## Critical hole depth for gas blockage by a hydrogen-evolving etch

A vertical hole of circular cross-section is filled with an aqueous etchant. Its silicon floor dissolves and releases hydrogen, which leaves by diffusion through the liquid to the mouth. The derivation finds the depth that the hole must exceed before a gas bubble spanning it can persist.

### Premises and conventions

The hole has diameter $d$, cross-section $A=\pi d^2/4$ and depth $h$. The coordinate $z$ runs inward from the mouth, $z=0$, to the flat floor, $z=h$. The following premises are used.

1. The wetted floor emits molecular hydrogen at a uniform molar flux $J>0$ (amount per area and time). A dry patch of floor emits none. The wall neither emits nor absorbs hydrogen.
2. Hydrogen moves in the liquid by Fickian diffusion with constant diffusivity $D$. Advection is left out. The floor is treated as stationary, and the concentration field as steady for the momentary position of the bubble.
3. The bulk liquid is free of hydrogen, and the mouth adds no diffusion resistance. The molar concentration therefore obeys $c=0$ at $z=0$.
4. The liquid in the hole has the uniform absolute pressure $P_0$ on the mouth side of the bubble. Gravity is left out.
5. The gas consists of hydrogen and solvent vapour. The vapour has the fixed partial pressure $p_w$, and no other gas is dissolved.
6. Henry's law holds at the gas–liquid surface in the form $c=Kp_H$, where $p_H$ is the partial pressure of hydrogen and $K$ is the solubility in amount per volume and pressure.
7. The surface tension is $\gamma$. The contact angle $\theta$, measured through the liquid, is below $90^\circ$.

### Step 1: hydrogen pressure in a spanning bubble

The meniscus facing the mouth touches the wall all round. With uniform pressures on its two sides it has constant mean curvature, and in a circular hole it is a spherical cap of radius $R_m$. Let $\rho$ be the distance from the axis and $\zeta(\rho)=\sqrt{R_m^2-\rho^2}$ the height of the cap towards the mouth, up to a constant. Then

$$\frac{\zeta'}{\sqrt{1+\zeta'^2}}=-\frac{\rho}{R_m}.$$

At the wall, $\rho=d/2$, the contact angle requires the left side to equal $-\cos\theta$. Hence $R_m=d/(2\cos\theta)$. The cap bulges from the gas into the liquid, so the gas has the higher pressure. The Young–Laplace law gives the excess as

$$-\frac{\gamma}{\rho}\frac{d}{d\rho}\left(\frac{\rho\,\zeta'}{\sqrt{1+\zeta'^2}}\right)=\frac{2\gamma}{R_m}=\frac{4\gamma\cos\theta}{d}.$$

The total gas pressure is $P_0+4\gamma\cos\theta/d$. Subtracting the vapour leaves

$$p_H=P_0+\frac{4\gamma\cos\theta}{d}-p_w ,$$

which is taken to be positive. This pressure does not depend on the length of the bubble.

### Step 2: the hole without a bubble

In the steady state without gas, the same flux $J$ crosses every section. Since hydrogen travels towards smaller $z$, Fick's law reads $D\,dc/dz=J$. With $c(0)=0$,

$$c_0(z)=\frac{Jz}{D},\qquad c_0(h)=\frac{Jh}{D}.$$

The highest concentration is at the floor. It equals the concentration in equilibrium with a spanning bubble, $Kp_H$, when the depth is

$$H_c=\frac{DKp_H}{J}.$$

So far this is a comparison between a bubble-free liquid and a gas pressure. The next step shows that it also limits the persistence of a bubble that is already present and disturbs the concentration field.

### Step 3: no spanning bubble persists for $h\le H_c$

Let a spanning bubble be present and let $c$ be the steady concentration in the liquid connected to the mouth. Define

$$u(z,\ldots)=c-\frac{Jz}{D}.$$

Both terms are harmonic, so $\nabla^2u=0$. The boundary conditions are as follows.

- At the mouth, $u=0$.
- At the wall, the normal derivative of $u$ vanishes, because the wall is impermeable and parallel to the $z$ axis.
- At any wetted floor in contact with this liquid, $D\,\partial c/\partial z=J$, so $\partial u/\partial z=0$.
- At the gas surface, $u=Kp_H-Jz/D=J(H_c-z)/D$.

Suppose that $h\le H_c$. Then $u\ge0$ on the gas surface, with $u>0$ wherever that surface lies above the floor. The meniscus facing the mouth contains such points, so $u$ is not constant. By the minimum principle and the Hopf boundary lemma, a nonconstant harmonic function cannot take its minimum on an impermeable part of the boundary. The minimum is therefore zero and is taken at the mouth, where the Hopf lemma gives $\partial u/\partial z>0$.

The rate at which hydrogen leaves through the mouth is thus

$$\dot n_{\rm out}=D\int_{z=0}\frac{\partial c}{\partial z}\,dA=JA+D\int_{z=0}\frac{\partial u}{\partial z}\,dA>JA .$$

The floor supplies $JA_w$, where the wetted area satisfies $A_w\le A$. Liquid enclosed between bubble and floor, if there is any, passes its supply to the bubble in the steady state. Conservation of hydrogen gives, for the amount $n$ in the gas,

$$\frac{dn}{dt}=JA_w-\dot n_{\rm out}<0 .$$

The bubble loses hydrogen. Persistence therefore requires $h>H_c$, that is,

$$\boxed{\,h>H_c=\frac{DK}{J}\left[P_0+\frac{4\gamma\cos\theta}{d}-p_w\right]\,}$$

The argument uses neither a flat meniscus nor a particular bubble length.

### Step 4: what happens beyond the critical depth

The condition is necessary. To see what a deeper hole allows, take a slug of gas that fills the cross-section and rests on a liquid layer of fixed thickness $\delta$. This layer keeps the whole floor wet and the flux $J$ unchanged. Diffusion above the slug is now treated as one-dimensional, with the upper meniscus replaced by a plane at depth $s$.

The concentration falls linearly from $Kp_H$ at $z=s$ to zero at the mouth. The slug gains $JA$ from below and loses $DKp_HA/s$ above:

$$\frac{dn}{dt}=A\left(J-\frac{DKp_H}{s}\right)=JA\left(1-\frac{H_c}{s}\right).$$

For an ideal gas at temperature $T$, $n=p_HA(h-\delta-s)/(RT)$, where $R$ is the gas constant. Since $p_H$ is constant, $dn/dt=-(p_HA/RT)\,ds/dt$, and

$$\frac{ds}{dt}=-\frac{RTJ}{p_H}\left(1-\frac{H_c}{s}\right).$$

If $s>H_c$, the slug grows and its meniscus moves towards the mouth. If $s<H_c$, the slug shrinks and the meniscus recedes. The stationary position $s=H_c$ is therefore stable. It exists when $h>H_c+\delta$, and the gas then occupies the length $h-\delta-H_c$. As $\delta\to0$, the depth needed for this slug tends to the bound of Step 3.

Linearising about $s=H_c$ gives the relaxation time

$$\tau=\frac{p_HH_c}{RTJ}.$$

The diffusion time over the liquid column is $H_c^2/D$. Inserting $H_c=DKp_H/J$ yields

$$\frac{H_c^2/D}{\tau}=KRT .$$

Near the stationary position, the steady concentration field is thus consistent when the dimensionless solubility $KRT$ is small compared with one.

### Step 5: flux from the etch rate

Let silicon dissolve in the oxidation state +4, with all electrons it releases forming hydrogen from water. The net reaction before proton transfer to hydroxide is

$$\mathrm{Si+4\,H_2O\rightarrow Si(OH)_4+2\,H_2}.$$

Proton transfer from $\mathrm{Si(OH)_4}$ to hydroxide changes no oxidation state and adds no hydrogen gas. Each silicon atom gives two hydrogen molecules. For a floor receding at speed $r$, with $N_{\rm Si}$ silicon atoms per volume and the Avogadro constant $N_A$,

$$J=\frac{2N_{\rm Si}r}{N_A}.$$

At fixed values of the other parameters, $H_c$ is inversely proportional to $r$. Setting $H_c=h$ gives the etch rate at which a hole of depth $h$ reaches the threshold:

$$r_c=\frac{N_ADKp_H}{2N_{\rm Si}h}.$$

### Numerical illustration: silicon floor in a nitride-lined hole

Consider a model hole with an inert nitride lining and a silicon floor etched by aqueous tetramethylammonium hydroxide. The conditions and the assumed model parameters are listed below.

| Quantity | Value | Status |
|---|---:|---|
| Temperature $T$ | 353 K | given |
| Liquid pressure $P_0$ | 100 kPa | given |
| Hole diameter $d$ | 100 nm | given |
| Hole depth $h$ | 10 µm | given |
| Etch rate $r$ | 8 nm/s | given |
| Hydrogen diffusivity $D$ | 10⁻⁸ m²/s | assumed |
| Hydrogen solubility $K$ | 8 × 10⁻⁶ mol/(m³ Pa) | assumed |
| Surface tension $\gamma$ | 0.06 N/m | assumed |
| Cosine of contact angle $\cos\theta$ | 0.9 | assumed |
| Vapour pressure $p_w$ | 45 kPa | assumed |
| Silicon atom density $N_{\rm Si}$ | 5 × 10²² cm⁻³ | assumed |

The etch rate gives the hydrogen flux $J$ = 0.00133 mol/(m² s). The capillary term is $4\gamma\cos\theta/d$ = 2160 kPa, and the hydrogen pressure in a spanning bubble is $p_H$ = 2215 kPa. The critical depth follows as

$H_c$ = 133 µm.

The hole is shallower than this, so a spanning bubble loses hydrogen and cannot persist. The concentrations show the same ordering: without a bubble the floor liquid holds 1.33 mol/m³, whereas equilibrium with the bubble requires 17.7 mol/m³.

The capillary term decides this outcome. Without it, the formula would give a threshold of 3.31 µm, which is less than the depth of the hole. With it, the etch rate would have to reach 107 nm/s, at unchanged values of the other parameters, to bring the threshold down to the hole depth.

The critical depth $H_c$ falls as the hole widens, and it crosses the hole depth of 10 µm at a diameter of 1.95 µm. It is plotted against $d$ with and without the capillary term, for an etch rate of 8 nm/s and the other parameters as in the table. To the left of the crossing a spanning bubble cannot persist in a hole of this depth, while to the right the bound no longer excludes one.

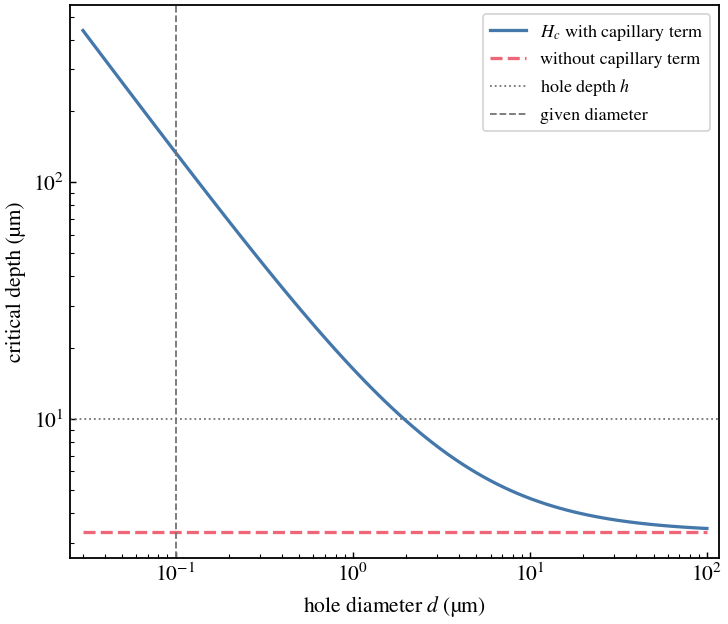

The dimensionless solubility is $KRT$ = 0.0235, so near a stationary slug in a deeper hole the diffusion time is this fraction of the relaxation time. These values belong to the model with its assumed parameters. Under its premises, the given hole is protected from persistent spanning gas by the capillary pressure that its own small diameter produces.